Plug-flow survival of radicals in a reaction-limited transport tube

Statement

A carrier gas takes atoms from a plasma source through a straight circular tube of radius R and length L. An atom that strikes the wall is lost by recombination with probability γ. Under premises 1 to 6 below, the fraction of the entering atom flow that leaves the tube is

S = exp(−X), with X = γ v A_w/(4Q). (1)

Here A_w = 2πRL is the wall area, and v = √(8k_BT/(πm)) is the mean thermal speed of atoms of mass m at temperature T, with k_B the Boltzmann constant. Q is the volumetric flow of the whole gas at the temperature T and pressure p of the line. For a total molar flow Φ, with N_A the Avogadro constant, the ideal-gas law gives

Q = Φ N_A k_BT/p. (2)

In terms of the operating conditions the loss exponent is

X = [γ R L p/(Φ N_A)] √(2π/(m k_BT)). (3)

At fixed γ, temperature, molar flow and pressure, X is proportional to R. A wider tube of the same length therefore loses more atoms, and doubling the radius squares the surviving fraction.

Premises

1. The gas is ideal, with uniform T and p. The flow is steady, laminar and fully developed, without slip at the wall. Its mean velocity is u = Q/(πR²).

2. The atoms are dilute, so their recombination leaves Q unchanged. They move by convection and by Fick diffusion with a constant coefficient D. Their mean free path is much smaller than R.

3. Atoms are neither made nor lost in the gas. The wall is a smooth cylinder with a constant γ, independent of position and of atom density. By convention γ counts atoms: it is the number of atoms lost divided by the number incident. Two lost atoms return to the gas as one molecule.

4. Next to the wall the atoms have a Maxwell distribution with a small drift towards the wall, kept to first order in the drift velocity, and γ ≪ 1.

5. The loss is reaction-limited. With k_s the net atom flux into the wall divided by the atom density at the wall, the Damköhler number Da = k_sR/D satisfies Da ≪ 1. The atoms enter evenly spread over the cross-section, up to terms of order Da.

6. Convection dominates transport along the axis. With the Péclet number Pe = uR/D, the condition is 2Da/Pe² ≪ 1.

Steps 1 to 4 prove the statement in the plug-flow limit. Step 5 shows that premises 5 and 6 lead to this limit, and Step 6 gives the effect of a flow Q that varies along the tube.

Proof

Step 1. The rate of wall collisions

Write β = m/(2k_BT). The Maxwell distribution of the speed c is 4πc²(β/π)^(3/2) exp(−βc²). Since the integral of c³ exp(−βc²) from 0 to ∞ is 1/(2β²), the mean speed is

v = 4π(β/π)^(3/2)/(2β²) = 2/√(πβ) = √(8k_BT/(πm)).

Let c_x be the velocity component normal to the wall, positive towards it, and let u_d be the drift velocity. To first order in u_d the factor exp[−β(c_x − u_d)²] equals exp(−βc_x²)(1 + 2βu_d c_x). By premise 4, atoms of number density n_w at the wall thus have the distribution

f(c_x) = n_w √(β/π) exp(−βc_x²)(1 + 2βu_d c_x).

The net flux J into the wall is the integral of c_x f over all c_x. The term odd in c_x drops out, leaving J = n_w u_d. The incident flux Γ is the same integral taken over c_x > 0. On that half-line the integrals of c_x and c_x², weighted with √(β/π) exp(−βc_x²), are 1/(2√(πβ)) = v/4 and 1/(4β). Hence

Γ = n_w v/4 + J/2. (4)

Step 2. The wall law

By the definition of γ, the net flux is J = γΓ. Inserting equation (4) gives J(1 − γ/2) = γ n_w v/4, that is,

J = k_s n_w, with k_s = γv/[4(1 − γ/2)]. (5)

The loss is of first order in the atom density. For γ ≪ 1 the wall coefficient reduces to k_s = γv/4, which differs from equation (5) by the fraction γ/2.

Step 3. The atom balance

Let z be the distance from the inlet and r the distance from the axis. By premise 1 the velocity has the Poiseuille profile U(r) = 2u(1 − r²/R²), whose integral over the cross-section is Q. By premises 2 and 3 the atom density n(r, z) obeys

U ∂n/∂z = D[(1/r) ∂/∂r (r ∂n/∂r) + ∂²n/∂z²]. (6)

The density is regular on the axis. At the wall the diffusive flux equals the loss found in Step 2:

−D ∂n/∂r = k_s n at r = R. (7)

The number of atoms that cross the plane z per unit time is

W(z) = ∫₀ᴿ (Un − D ∂n/∂z) 2πr dr.

Multiply equation (6) by 2πr and integrate from the axis to the wall. The two terms with axial derivatives combine into dW/dz. The radial term integrates to 2πRD ∂n/∂r at r = R, which equation (7) fixes. The result is

dW/dz = −2πR k_s n_w(z). (8)

The plug-flow limit consists of two replacements: n is taken to be uniform over the cross-section, and the diffusive part of W is dropped. Then n_w = n and W = Qn, so the shape of the velocity profile disappears from the balance. Equation (8) becomes

dW/dz = −(2πR k_s/Q) W. (9)

The coefficient is constant by premises 1 to 3. Separating the variables and integrating from 0 to L gives

ln[W(L)/W(0)] = −2πRL k_s/Q = −k_s A_w/Q.

The surviving fraction is defined as S = W(L)/W(0). With k_s = γv/4 this is equation (1). Inserting A_w = 2πRL, the mean speed and equation (2), and using (π/2)√(8/π) = √(2π), gives equation (3).

Step 4. The dependence on radius

The exponent is the product of a loss rate ν and the residence time τ. A slice of thickness dz holds πR²n dz atoms and loses 2πR(γv/4)n dz of them per unit time. Therefore

ν = γv/(2R), τ = πR²L/Q, X = ντ = πγvRL/(2Q). (10)

At fixed Φ, p and T, equation (2) fixes Q. Widening the tube then lowers the loss rate as 1/R but lengthens the residence time as R², so X grows in proportion to R. For two tubes of equal length, with radii R₁ and R₂,

S₂ = S₁^(R₂/R₁). (11)

Since S₁ < 1, the wider tube delivers the smaller fraction. This completes the proof of the statement.

The quantity held fixed decides the direction of the effect. At fixed mean velocity u, equation (10) reads X = γvL/(2uR), which falls with R; keeping u fixed, however, requires a volumetric flow that grows as R².

Equation (1) can also be read as a count of collisions. In a tube with an inert wall, nvA_w/4 atoms strike the wall per unit time while Qn atoms pass through. The mean number of wall collisions per passing atom is thus N_c = vA_w/(4Q), and X = γN_c.

Step 5. The conditions for plug flow

Equations (6) and (7) have separated solutions n = φ(ρ) exp(−κz), where ρ = r/R and κ is a decay constant. Such a solution describes a developed profile, one that keeps its shape along the tube. Its atom flow W is proportional to exp(−κz), so its surviving fraction is exp(−κL). With Λ = κuR²/D, substitution gives

(1/ρ)(ρφ′)′ + [2Λ(1 − ρ²) + Λ²/Pe²]φ = 0, with φ′(1) = −Da φ(1), (12)

where a prime denotes d/dρ. Normalise to φ(0) = 1. For Da = 0 the uniform density φ = 1 with Λ = 0 is a solution. Follow this solution to small Da at fixed Pe by writing φ = 1 + Da φ₁ + … and Λ = Λ₁Da + …. At first order,

(1/ρ)(ρφ₁′)′ = −2Λ₁(1 − ρ²).

Two integrations, with φ₁ regular and zero on the axis, give φ₁ = −(Λ₁/2)(ρ² − ρ⁴/4). The wall condition φ₁′(1) = −1 requires Λ₁ = 2. Thus

φ = 1 − Da(ρ² − ρ⁴/4) + O(Da²).

The density is uniform up to terms of order Da. The leading eigenvalue Λ = 2Da means κ = 2k_s/(uR), and hence κL = k_sA_w/Q, which is the plug-flow exponent.

For the next order, multiply equation (12) by ρ and integrate from 0 to 1:

Da φ(1) = (Λ/2)φ_b + (Λ²/Pe²) ∫₀¹ φρ dρ. (13)

Here φ_b = 4∫₀¹ (1 − ρ²)φρ dρ is the flow-weighted mean of φ. The first-order profile gives φ(1) = 1 − (3/4)Da and φ_b = 1 − (7/24)Da. To second order in Da, the last term of equation (13) is 2Da²/Pe². Solving for Λ, and using 3/4 − 7/24 = 11/24, gives

κL = (k_sA_w/Q)[1 − ε + O(Da²)], with ε = (11/24)Da + 2Da/Pe². (14)

The first part of ε is the depletion at the wall, since φ(1)/φ_b = 1 − (11/24)Da to this order. The second part equals Dκ/u at leading order, the ratio of diffusive to convective transport along the axis. Premises 5 and 6 make the two parts small, and so justify the two replacements of Step 3. Both parts lower the exponent and raise the survival.

Define the mean free path ℓ by D = vℓ/3. For small γ, Da = (3/4)γR/ℓ. Premise 5 therefore requires γ ≪ ℓ/R, which by premise 2 is a stronger demand than γ ≪ 1.

Equation (12) can also be solved without the expansion. Put s² = 2Λ, ξ = sρ² and φ = exp(−ξ/2) y(ξ). It becomes Kummer's equation,

ξ d²y/dξ² + (1 − ξ) dy/dξ − ay = 0, with a = 1/2 − s/4 − s³/(16Pe²).

The regular solution is the confluent hypergeometric function M(a, 1, ξ), whose derivative is aM(a + 1, 2, ξ). The wall condition then reads

Da = s − 2sa M(a + 1, 2, s)/M(a, 1, s). (15)

The root that approaches 2√Da at small Da gives the exponent κL = s²L/(2Pe R).

Step 6. A flow that varies along the tube

In the plug-flow limit W = Qn holds at each z, so equation (9) remains valid with a local value Q(z).

Suppose first that the pressure varies. By equation (2), 1/Q is proportional to p, so integration of equation (9) replaces p in equation (3) by its average over the length. For a pressure drop Δp ≪ p and a viscosity μ, the Hagen–Poiseuille law gives

Δp = 8μQL/(πR⁴). (16)

To first order the pressure falls linearly. The exponent evaluated with the inlet pressure is then lowered by the fraction Δp/(2p).

Suppose next that the pressure is uniform and the atoms enter with mole fraction x₀. Let σ = W(z)/W(0). Each lost atom reduces the number of gas particles by one half, so Q(z) = Q(0)[1 − x₀(1 − σ)/2]. Equation (9) separates as

[1 − x₀(1 − σ)/2] dσ/σ = −2πR k_s dz/Q(0).

Integration from σ = 1 to σ = S, with X evaluated at the inlet flow, gives

(1 − x₀/2) ln(1/S) + (x₀/2)(1 − S) = X. (17)

For x₀ → 0 this returns equation (1). Inserting S = exp(−X) into the terms proportional to x₀ gives the first-order form

ln(1/S) = X + (x₀/2)[X − 1 + exp(−X)]. (18)

Numerical illustration: F atoms in a sapphire-lined applicator outlet

Fluorine atoms of mass 18.998 amu leave a plasma applicator in an argon carrier, with mole fraction x₀ = 0.05. They pass through a sapphire-lined outlet of length 30 cm and radius 1 cm. The temperature is 400 K, the inlet pressure is 500 Pa, and the total molar flow is 0.0005 mol/s. A second outlet of radius 2 cm is run under the same conditions.

The liner is treated as a model wall with an assumed recombination probability γ = 0.0002. The gas has an assumed diffusion coefficient D = 80 cm²/s and an assumed viscosity μ = 3 × 10⁻⁵ Pa s. The results belong to this model and are not measured properties of a sapphire liner.

The mean speed is v = 668 m/s, and equation (5) gives k_s = 3.34 cm/s. Equation (2) gives Q = 3330 cm³/s. The mean free path is ℓ = 0.0359 mm, less than a hundredth of either radius. The two outlets compare as follows.

Quantity | R = 1 cm | R = 2 cm
Wall area A_w (cm²) | 188 | 377
Loss rate ν (1/s) | 6.68 | 3.34
Residence time τ (ms) | 28.3 | 113
Wall collisions N_c | 946 | 1890
Exponent X | 0.189 | 0.378
Survival S, equation (1) | 0.828 | 0.685
Da | 0.0417 | 0.0835
Pe | 13.2 | 6.62
Correction ε, equation (14) | 0.020 | 0.042
Survival exp(−κL), equation (15) | 0.831 | 0.696
Δp/p, equation (16) | 0.015 | 9.5 × 10⁻⁴

In both outlets Da is below one tenth and 2Da/Pe² is below one hundredth, in keeping with premises 5 and 6. The survival of the developed profile exceeds the plug-flow value by 0.36 % in the narrow outlet and by 1.5 % in the wide one. In the narrow outlet the pressure drop lowers the exponent by 0.76 %, and the finite atom fraction raises it by 0.22 % according to equation (18).

The two plug-flow curves of survival against radius run in opposite directions: with γ, L, T and p as above, S falls with R at the fixed flow Q = 3330 cm³/s, but rises if the mean velocity is held at its value in the wide outlet, u = 2.65 m/s. The survival of the developed profile at fixed Q, from equation (15), stays close to the plug-flow value for both outlets. It lies increasingly above that value in wider tubes, where Da grows and Pe falls.

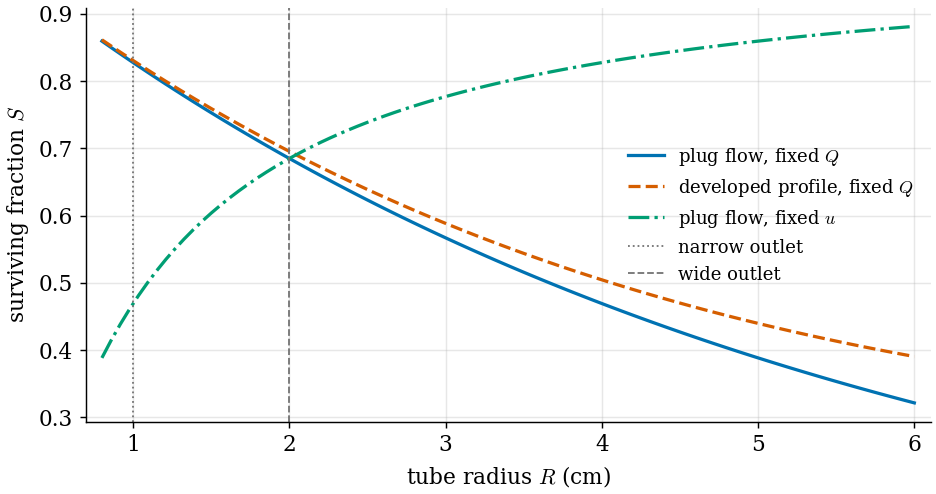

By equation (1), the narrow outlet delivers 82.8 % of the entering fluorine atoms. Doubling its radius halves the loss rate and quadruples the residence time, so the exponent doubles and the delivered fraction falls to 68.5 %.